Appendix. The power law of the slowing-down cascade and the background under an Auger line

Conventions. Electrons move in a homogeneous solid in a steady state. The energy E is counted from the bottom of a parabolic conduction band, so that E is the kinetic energy inside the solid. An electron of energy E' collides with an electron at rest at E = 0, and two electrons leave the collision with energies that add up to E'. Blocking by occupied states is left out of the model. The collision density ψ(E) is the number of collisions per unit volume, time and energy made by electrons of energy E. The source S(E) counts, in the same units, the electrons put in from outside the cascade. The function F(x) is the number density of outgoing electrons, both counted, at the energy fraction x = E/E'. It depends on x alone. Every electron set moving at E makes its next collision at E, so

ψ(E) = ∫_E^∞ ψ(E') F(E/E') dE'/E' + S(E).

Problem 1. The condition on the exponent

Find the condition under which ψ = A E^(−s) solves the balance at energies where S = 0, when the sources have been moved to infinitely high energy.

Solution. Put E' = E/x at fixed E. Then dE'/E' = −dx/x, and the limits E' = E and E' = ∞ become x = 1 and x = 0. The integral is

A ∫_0^1 (E/x)^(−s) F(x) dx/x = A E^(−s) ∫_0^1 F(x) x^(s−1) dx.

The power of E is the same on both sides. The balance therefore holds if

M(s) = ∫_0^1 F(x) x^(s−1) dx = 1.

Problem 2. Energy conservation fixes the exponent

Show that s = 2 is the one real solution of M(s) = 1 in the range of s where the integral converges.

Solution. Let f(x) be the normalised probability density for the energy fraction of one of the two outgoing electrons. The other has the fraction 1 − x, so F(x) = f(x) + f(1 − x). The number of outgoing electrons is

M(1) = ∫_0^1 F dx = 2,

and their total energy, in units of E', is

M(2) = ∫_0^1 x F dx = ∫_0^1 [x + (1 − x)] f(x) dx = 1.

Thus s = 2 is a solution. The derivative

M'(s) = ∫_0^1 F(x) x^(s−1) ln x dx

is negative, because F ≥ 0 and ln x < 0 for 0 < x < 1. A strictly decreasing function takes the value 1 once. Hence

ψ(E) = A/E².

The form of f has dropped out of the exponent. It enters the amplitude A, which Problem 5 finds.

Problem 3. Isotropic collisions

Two particles of equal mass collide, one of them at rest, and the scattering is isotropic in the centre-of-mass frame. Find F(x).

Solution. Let the incident velocity be v e, with e a unit vector. The centre of mass moves with v e/2. After the collision one particle has the velocity (v/2)(e + n), where n is a unit vector at the angle Θ to e. Its energy fraction is

x = |e + n|²/4 = (1 + cos Θ)/2.

For isotropic scattering cos Θ is uniformly distributed between −1 and 1, so x is uniformly distributed between 0 and 1. This gives f(x) = 1 and

F(x) = 2.

The moments are M(1) = 2 and M(2) = 1, as Problem 2 requires.

Problem 4. A source at one energy

A source feeds in S₀ electrons per unit volume and time, all at the energy E₀. Solve the balance for F = 2 at E < E₀.

Solution. Write ψ(E) = S₀ δ(E − E₀) + χ(E). The delta function describes the first collisions of the source electrons, and χ describes all later collisions. For E < E₀,

χ(E) = 2S₀/E₀ + 2 ∫_E^{E₀} χ(E') dE'/E'.

Differentiation gives dχ/dE = −2χ/E, so χ = C/E². At E → E₀ the integral vanishes and χ = 2S₀/E₀, which fixes C = 2S₀E₀. Therefore

χ(E) = 2S₀E₀/E² for E < E₀.

For this F the power law holds right up to the source energy. The balance is linear, so several sources above E add up to

ψ(E) = 2P/E²,

where P is the energy that they feed in per unit volume and time. The cascade below its sources keeps a record of P, but not of the energies at which P was supplied.

Problem 5. The amplitude, and a second collision law

(a) Find the amplitude A for a general F when the power P comes from sources at infinitely high energy. (b) Solve the case of Problem 4 again for F(x) = 12x(1 − x), which favours equal sharing.

Solution. (a) In the steady state the energy P enters above a chosen level E, and collisions carry the same amount to energies below E. A collision at E' > E sends the energy E' ∫_0^{E/E'} x F(x) dx below the level. With ψ = A/E'² and y = E/E',

P = A ∫_0^1 (dy/y) ∫_0^y x F(x) dx = A ∫_0^1 x F(x) ln(1/x) dx.

Call the last integral Λ. Then A = P/Λ. For F = 2 one finds Λ = 1/2 and A = 2P, in agreement with Problem 4. For F = 12x(1 − x) one finds Λ = 7/12 and A = 12P/7.

(b) Let x = E/E₀ and χ = (S₀/E₀) g(x). The balance becomes

g(x) = F(x) + ∫_x^1 g(y) F(x/y) dy/y.

Try g = a x^(−2) + b x⁵. The two powers give the integrals

∫_x^1 y^(−2) F(x/y) dy/y = x^(−2) − 4x + 3x²,
∫_x^1 y⁵ F(x/y) dy/y = x⁵ + 3x − 4x².

The terms in x and x² must cancel against F = 12x − 12x²:

−4a + 3b + 12 = 0 and 3a − 4b − 12 = 0.

These give a = 12/7 and b = −12/7, so

χ(E) = (12/7)(S₀E₀/E²)[1 − (E/E₀)⁷].

The leading amplitude agrees with part (a). The relative departure from the power law is (E/E₀)⁷, which is 1/128 at E = E₀/2. At E → E₀ the density χ vanishes, whereas for F = 2 it tends to 2S₀/E₀. The exponent is common to both laws, and the shape close to the source is not.

The isotropic law F = 2 is compared with the law that favours equal sharing, for a single source at E₀. The density χ is multiplied by E²/(S₀E₀), so that the power law appears as a horizontal line. The curve for F = 2 stays level right up to the source, while the other is level only well below E₀, at a smaller amplitude, and drops to zero at the source.

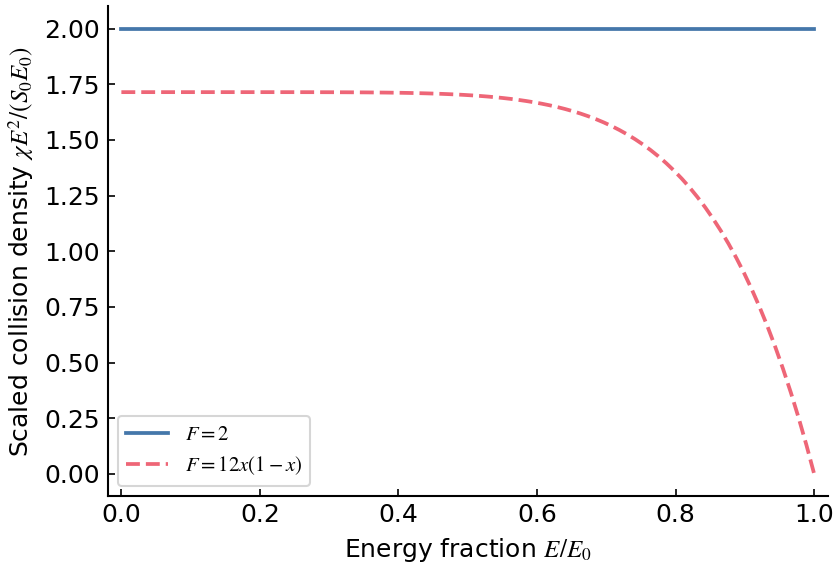

Problem 6. Escape over a step barrier

The solid fills the half-space z > 0 below its surface. At every depth ψ(E) electrons per unit volume, time and energy start out isotropically, with ψ independent of depth. They travel in straight lines, and λ(E) is their mean free path between collisions. The surface is a step of height U₀ that conserves the momentum parallel to it. An electron crosses if the energy of its normal motion exceeds U₀, and quantum reflection is left out. Find the emitted current density per unit energy, j(E), for E > U₀.

Solution. Let θ be the angle between the direction of travel and the outward normal, and μ = cos θ. The normal energy is Eμ², so escape requires μ > μ₀ = √(U₀/E). An electron from depth z reaches the surface without a collision with probability exp(−z/(λμ)). The fraction of electrons that start within dμ is dμ/2. Hence

j(E) = ψ ∫_{μ₀}^1 (dμ/2) ∫_0^∞ exp(−z/(λμ)) dz = (ψλ/2) ∫_{μ₀}^1 μ dμ,

j(E) = (1/4) ψ(E) λ(E) (1 − U₀/E).

The last factor is the share of the outward flux that passes the barrier.

Problem 7. The slope of the emitted spectrum

Let λ ∝ E^q in the energy range considered, with a constant q < 3. Express the cascade spectrum through the kinetic energy in vacuum, ε = E − U₀, and find its slope on logarithmic axes.

Solution. Since dε = dE, the spectral density keeps its value when it is plotted against ε. With ψ ∝ E^(−2),

j ∝ E^(q−2)(1 − U₀/E) = ε (ε + U₀)^(q−3).

The logarithmic slope is

d ln j/d ln ε = 1 − (3 − q) ε/(ε + U₀).

For ε → ∞ it tends to q − 2. At finite ε and U₀ > 0 the fraction ε/(ε + U₀) is less than 1, so the slope lies above q − 2. For 0 ≤ q < 3 the slope at finite ε is therefore greater than −2, the exponent of the collision density.

Problem 8. The tail of a sharp line

An Auger transition feeds electrons isotropically and uniformly in depth into the solid at one inner energy E_A > U₀. Let I be the emitted current density of those electrons that leave without a collision. Find the spectrum of their cascade for F = 2.

Solution. Let S_A be the source strength. Problem 6, applied to the source electrons, gives

I = (1/4) S_A λ(E_A)(1 − U₀/E_A).

Problem 4 gives the collision density 2S_A E_A/E² below the line. Dividing its emitted current by I removes S_A. With r = E/E_A, u = U₀/E_A and λ ∝ E^q,

j_tail(E)/I = (2/E_A) w(r)/w(1), w(r) = r^(q−2)(1 − u/r), for r < 1.

At the line the background thus jumps by 2I/E_A, with the higher side at lower energy. The tail has the same shape w as the cascade from sources at higher energies.

The tail between r₁ and the line, as a fraction of the line, follows by integration. An antiderivative of w for q different from 1 and 2 is

G(r) = −r^(q−1)/(1 − q) + u r^(q−2)/(2 − q),

and therefore

κ = 2[G(1) − G(r₁)]/w(1).

Problem 9. The background under the Cu MVV line

A model of the Cu(100) surface uses the compiled work function 4.73 eV (Patra 2017), an assumed Fermi energy of 7 eV above the band bottom, and an assumed sharp MVV line at the vacuum kinetic energy ε_A = 60 eV. The mean free path follows E^q with the assumed exponent q = 0.2. Collisions are isotropic, F = 2. All other sources lie above the energy window and are uniform in depth. A spectrometer with constant efficiency collects all emission angles. In an exercise data set it records 1000 counts per eV at the upper edge of the window, ε₂ = 70 eV, and 28000 counts in total between ε₁ = 50 eV and ε₂. Find the counts that belong to the line.

Solution. The barrier is the sum of the Fermi energy and the work function, U₀ = 11.73 eV. The inner energy of the line is E_A = ε_A + U₀ = 71.73 eV.

Above the line the spectrum is the cascade from the higher sources. By Problem 4 this cascade continues below the line with the same amplitude. Let J₂ be the reading at ε₂, and let r₁ and r₂ be the inner energies of the window edges divided by E_A. The cascade from the higher sources contributes

B = J₂ E_A [G(r₂) − G(r₁)]/w(r₂) = 25025 counts

to the window. The excess over it is N − B = 2975 counts, where N is the total.

This excess is not yet the line. It also holds the line's own tail from ε₁ to ε_A, for which Problem 8 gives κ = 0.314. With I now in counts, N = B + I(1 + κ), and so

I = (N − B)/(1 + κ) = 2260 counts.

The tail makes up 23.9 % of the excess. Identifying the whole excess with the line would overestimate the line by the factor 1 + κ = 1.31.

The background at the line position follows from the same quantities. Just above the line it is J₂ w(1)/w(r₂) = 1235 counts per eV. Just below, it is higher by 2I/E_A = 63.1 counts per eV. The logarithmic slope of the cascade from the higher sources at ε_A is −1.34, against the limit q − 2 = −1.80 for ε → ∞.

The result depends on the assumed mean free path. With q = 0 and the same readings, the formulas give I = 1700 counts, which is lower because the background rises more steeply from ε₂ towards ε₁. In this model the cascade fixes the factor E^(−2), the barrier fixes the factor 1 − U₀/E, and the line intensity still requires the energy dependence of λ across the window.